The Podolsky form of the kinetic energy and the torsion of ethane

Conventions

I take a system with coordinates q¹, …, qⁿ, line element ds² = g_ij dq^i dq^j and classical kinetic energy (m/2)(ds/dt)². The metric g_ij is smooth, symmetric, positive definite and independent of time; g^ij is its inverse and g its determinant. Repeated indices are summed, and ∂_i means ∂/∂q^i. In a product of operators, a derivative acts on everything to its right. Wave functions are scalars with the inner product

⟨χ, ψ⟩ = ∫ χ* ψ √g dⁿq.   (1)

Whenever I integrate by parts, the functions are smooth and either vanish near the edges of the coordinate patch or are periodic, so that no boundary term arises. Identities between differential operators hold pointwise wherever the metric has the stated properties. I abbreviate w = g^(1/4), so that the weight in (1) is w².

Problem 1. Symmetric momenta

Find real functions γ_i for which p_i = −iħ(∂_i + γ_i) is symmetric in the inner product (1), and work out the commutators.

Solution. I form the difference that has to vanish and integrate by parts once:

⟨χ, p_i ψ⟩ − ⟨p_i χ, ψ⟩ = −iħ ∫ [∂_i(χ*ψ) + 2γ_i χ*ψ] w² dⁿq
= −iħ ∫ [2γ_i w² − ∂_i(w²)] χ*ψ dⁿq.

This is zero for all χ and ψ if and only if γ_i = (∂_i w)/w. Hence

p_i = −iħ w⁻¹ ∂_i w = −iħ g^(−1/4) ∂_i g^(1/4).   (2)

To read off the commutators I pass to u = wψ. This map preserves the norm, since ∫ |ψ|² w² dⁿq = ∫ |u|² dⁿq, and it turns p_i into w p_i w⁻¹ = −iħ∂_i while leaving q^i unchanged. The commutators are therefore those of coordinates and plain derivatives:

[q^i, q^j] = 0,   [p_i, p_j] = 0,   [q^i, p_j] = iħ δ^i_j.

I call the description by u the flat picture.

Problem 2. The Podolsky form

Define the kinetic energy T by

⟨χ, Tψ⟩ = (ħ²/2m) ∫ g^ij (∂_i χ*)(∂_j ψ) √g dⁿq.   (3)

Find T as a differential operator and express it through the momenta (2).

Solution. Both √g dⁿq and the contraction of the two gradients are unchanged by a change of coordinates, so (3) defines the same operator in every coordinate system. In Cartesian coordinates on a flat space it gives −ħ²∇²/2m. On a curved configuration space I adopt (3) as my quantisation postulate.

Moving ∂_i off χ* and comparing with (1), I get

T = −(ħ²/2m) g^(−1/2) ∂_i g^(1/2) g^ij ∂_j,   (4)

which is −ħ²/2m times the Laplace–Beltrami operator.

Now I rearrange (2) in two ways:

p_j w⁻¹ = −iħ w⁻¹ ∂_j,   w⁻¹ p_i = −iħ w⁻² ∂_i w.

Placing w² g^ij between these two operators gives

w⁻¹ p_i w² g^ij p_j w⁻¹ = −ħ² w⁻² ∂_i w w² g^ij w⁻¹ ∂_j = −ħ² w⁻² ∂_i w² g^ij ∂_j.

The right side is 2m times (4). I have thus reached the Podolsky form

T = (1/2m) g^(−1/4) p_i g^(1/2) g^ij p_j g^(−1/4).   (5)

If the factors are replaced by commuting quantities, the powers of g cancel and the classical expression g^ij p_i p_j/2m remains.

Problem 3. The pseudopotential

The operator T₀ = p_i g^ij p_j/2m is also symmetric and has the same classical counterpart. Compute T − T₀.

Solution. In the flat picture T₀ acts as

w T₀ w⁻¹ u = −(ħ²/2m) ∂_i(g^ij ∂_j u).

For T, I use (4) together with w² ∂_j(u/w) = w ∂_j u − u ∂_j w:

w T w⁻¹ u = −(ħ²/2m) w⁻¹ ∂_i(w g^ij ∂_j u − u g^ij ∂_j w).

The product rule produces two mixed terms, g^ij (∂_i w)(∂_j u) and −g^ij (∂_i u)(∂_j w). They cancel because g^ij is symmetric, which leaves

w T w⁻¹ u = −(ħ²/2m) [∂_i(g^ij ∂_j u) − u w⁻¹ ∂_i(g^ij ∂_j w)].

The first term is the flat picture of T₀. The second multiplies u by a function, and multiplication looks the same in both pictures. Therefore

T = T₀ + U,   U = (ħ²/2m) w⁻¹ ∂_i(g^ij ∂_j w).   (6)

The pseudopotential U is real, proportional to ħ² and free of momenta. A constant factor in w drops out of it, and U vanishes if the determinant g is constant.

Problem 4. The radial coordinate in d dimensions

Evaluate U in spherical coordinates on flat space of dimension d ≥ 2, for r > 0 and away from the poles of the angles. Check the radial term on the isotropic oscillator, and decide whether T₀ depends on the choice of coordinates.

Solution. The line element is ds² = dr² + r² σ_ab dθ^a dθ^b, where σ_ab is the metric of the unit sphere and σ its determinant. Then w = r^((d−1)/2) σ^(1/4), and (2) gives

p_r = −iħ(∂_r + (d−1)/(2r)).

The metric has no elements between r and the angles, so (6) splits into U = U_r + U_ang. Differentiating r^((d−1)/2) twice brings down the factor (d−1)(d−3)/4, and I find

U_r = ħ²(d−1)(d−3)/(8mr²),   (7)

U_ang = (ħ²/2mr²) σ^(−1/4) ∂_a(σ^ab ∂_b σ^(1/4)).

The angular part of T₀ and U_ang add up to −ħ²Δ_S/(2mr²), where Δ_S is the Laplace–Beltrami operator of the unit sphere; this is (6) applied to the sphere. Hence

T = p_r²/2m + ħ²(d−1)(d−3)/(8mr²) − ħ²Δ_S/(2mr²).   (8)

The term U_r is negative for d = 2, zero for d = 3 and positive for d > 3. For d = 3 the angular term survives: with polar angle θ and σ = sin²θ it is U_ang = −ħ²(1 + 1/sin²θ)/(8mr²).

For the check I take the potential mω²r²/2 and ψ = exp(−r²/2ℓ²), with ℓ² = ħ/(mω). This is a product of d Cartesian oscillator ground states, so its energy must be dħω/2. It has no angular dependence, and its radial flat-picture function u = r^((d−1)/2) ψ obeys

(∂_r² u)/u = (d−1)(d−3)/(4r²) − d/ℓ² + r²/ℓ⁴.

After multiplication by −ħ²/2m, the first term is cancelled by U_r and the last by the oscillator potential. The middle term gives dħω/2, as required.

Finally I take the plane, d = 2, where σ = 1 and U_ang = 0. In Cartesian coordinates T₀ = T, whereas in polar coordinates T₀ = T + ħ²/(8mr²). Since T is the same operator in both, T₀ depends on the coordinates in which it is written.

Problem 5. The kinetic energy of internal rotation in ethane

Consider the following model of ethane. The carbon atoms rest on an axis fixed in space. The three hydrogen atoms of each methyl group, each of mass m_H, form an equilateral triangle centred on the axis, in a fixed plane perpendicular to it. The atoms are labelled and carry no spin. The triangles have rotation angles α₁ and α₂, with origins chosen so that the torsion angle φ = α₁ − α₂ is 0 in the staggered and π/3 in the eclipsed conformation. The distance of all six hydrogen atoms from the axis and the potential energy are assumed to be

ρ(φ) = ρ₀(1 + ε cos 3φ),   V(φ) = (V₃/2)(1 − cos 3φ).

Here ρ₀, ε and V₃ are assumed parameters, with |ε| < 1. Find the metric, and find T for states with no angular momentum about the axis.

Solution. I absorb the masses into the metric, which amounts to setting m = 1 in (3) to (6). I introduce the mean angle Θ = (α₁ + α₂)/2, so that α₁ = Θ + φ/2 and α₂ = Θ − φ/2, and I write a prime for d/dφ. A hydrogen atom of the first group contributes m_H(dρ² + ρ² dα₁²) to ds², and likewise for the second group. The sum over six atoms is

ds² = 6m_H ρ′² dφ² + 3m_H ρ²(dα₁² + dα₂²)
= 6m_H ρ² dΘ² + (3m_H ρ²/2 + 6m_H ρ′²) dφ².

With the abbreviations

I₀ = 3m_H ρ₀²/2,   λ = 1 + ε cos 3φ,   b = λ² + 36ε² sin² 3φ,

the metric is diagonal, with g_ΘΘ = 4I₀λ² and g_φφ = I₀b. Its determinant is g = 4I₀²λ²b, so up to a constant factor

w = λ^(1/2) b^(1/4).   (9)

The momenta (2) are p_Θ = −iħ∂_Θ and p_φ = −iħ(∂_φ + λ′/(2λ) + b′/(4b)). Because w does not depend on Θ, the Podolsky form (5) becomes

T = p_Θ²/(8I₀λ²) + (1/2I₀) w⁻¹ p_φ (w²/b) p_φ w⁻¹.

The operator p_Θ generates the common rotation of both groups, so it is the angular momentum about the axis. It commutes with T + V. States with p_Θ = 0 are functions of α₁ − α₂ alone and hence have period 2π in φ. On them

Tψ = −(F/J)(Jψ′/b)′,   F = ħ²/(2I₀),   J = w² = λ√b.   (10)

Problem 6. The torsional pseudopotential

Find U for this model, its values in the staggered and eclipsed conformations, and its effect on the barrier to first order in ε.

Solution. In (6) the term with i = j = φ is the one that contributes, with g^φφ = 1/(I₀b). The Schrödinger equation for u = wψ is then

−F(u′/b)′ + (V + U)u = Eu,   U = F w⁻¹ (w′/b)′.   (11)

For rigid methyl groups, ε = 0, both b and w equal 1. Then U = 0, and T and T₀ both reduce to −F d²/dφ².

For ε ≠ 0 I write (9) as

ln w = ln λ + (1/4) ln(1 + 36ε² sin² 3φ/λ²).

At φ = 0 and φ = π/3 the derivative w′ vanishes, so U = F (ln w)″/b at these points. At φ = 0 I have b = (1 + ε)² and

(ln w)″ = 9[−ε/(1 + ε) + 18ε²/(1 + ε)²].

Shifting φ by π/3 is equivalent to reversing the sign of ε. Therefore

U(0) = −9Fε(1 − 17ε)/(1 + ε)⁴,   U(π/3) = 9Fε(1 + 17ε)/(1 − ε)⁴.   (12)

To first order in ε, w = 1 + ε cos 3φ. Since w′ is already of first order, I may put b = 1 and w⁻¹ = 1 in the expression for U, which gives

U = −9Fε cos 3φ + O(ε²) = 9Fε(1 − cos 3φ) − 9Fε + O(ε²).   (13)

At this order U has the shape of V plus a constant. To reproduce the level spacings of T + V with the ordering T₀, I would have to replace V₃ by V₃ + 18Fε, to first order in ε.

The pseudopotential U of (11), in units of 9Fε, is plotted over one period of the torsion angle for the assumed value ε = 0.002 and for values ten and twenty times as large. At the smallest ε it stays close to the first-order form −cos 3φ of (13). At the larger values the higher orders raise U in both conformations, as (12) shows, and the staggered conformation becomes a local maximum of U, so that U no longer has the shape of V.

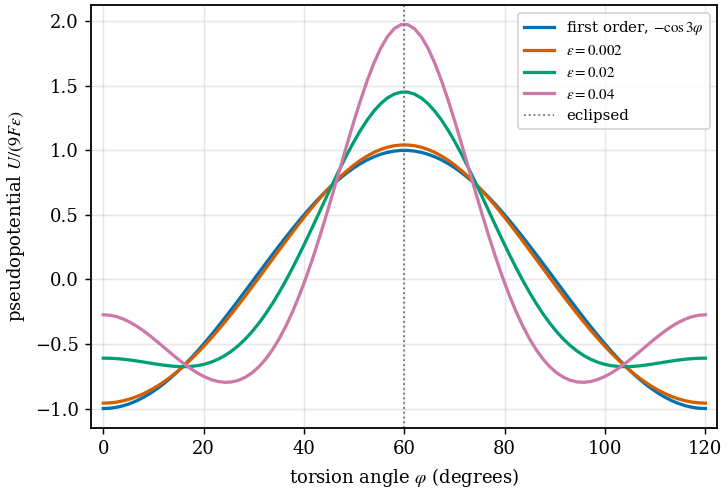

The element g_ΘΘ enters this result through the determinant even though p_Θ = 0. If I froze Θ before quantising, I would have w = b^(1/4) = 1 + (ε/2) cos 3φ + O(ε²), and the first-order pseudopotential would be half of (13).

Problem 7. Torsional levels

Take m_H = 1.008 amu and the assumed values ρ₀ = 1.0 Å, ε = 0.002 and V₃ = 120 meV. Compute the four lowest levels with p_Θ = 0 and period 2π/3 in φ, once with T and once with T₀.

Solution. The parameters give I₀ = 1.512 amu Å² and F = 1.382 meV. From (12), U(0) = -0.0238 meV and U(π/3) = 0.0259 meV. The pseudopotential thus raises the eclipsed conformation relative to the staggered one by 0.0498 meV; the first-order value 18Fε is 0.0498 meV.

All coefficients in (11) have period 2π/3, so the Hamiltonian maps functions of that period into themselves. I expand u in the functions exp(3ikφ) with integer k. For an even function f of x = 3φ, I define the Fourier coefficients

f_n = (1/π) ∫ f cos(nx) dx, taken from 0 to π.

After one integration by parts, the matrix of (11) is

H_kl = 9F k l (1/b)_(k−l) + V_(k−l) + U_(k−l).   (14)

Leaving out U_(k−l) gives the matrix of T₀ + V. I keep |k| ≤ 10 and the Fourier coefficients with |n| ≤ 3, and diagonalise. The energies in meV, measured from the minimum of V and numbered by v, are:

v | rigid, ε = 0 | with T | with T₀ | with T minus with T₀
0 | 18.5048 | 18.4640 | 18.4844 | -0.0203
1 | 53.7367 | 53.6556 | 53.6686 | -0.0130
2 | 84.3378 | 84.2497 | 84.2537 | -0.0040
3 | 113.9898 | 113.9087 | 113.9082 | 0.0006

Enlarging the basis to |k| ≤ 14 changes the levels obtained with T by less than one part in a million.

As a check that makes no use of U, I return to (10) and expand ψ itself in the same functions, with coefficients c_l. The weight J in the inner product leads to the generalised eigenvalue problem

Σ_l [9F k l (J/b)_(k−l) + (JV)_(k−l)] c_l = E Σ_l J_(k−l) c_l.   (15)

With the same truncation, its four lowest eigenvalues agree with those of (14) to better than one part in a million.

The spacing of the two lowest levels of this ethane model with p_Θ = 0 and period 2π/3 in φ is 35.1915 meV with the Podolsky operator and 35.1843 meV with T₀. Omitting the pseudopotential therefore places the level v = 0 too high by 0.0203 meV and makes that spacing too small by 0.0073 meV, relative to the quantisation (3).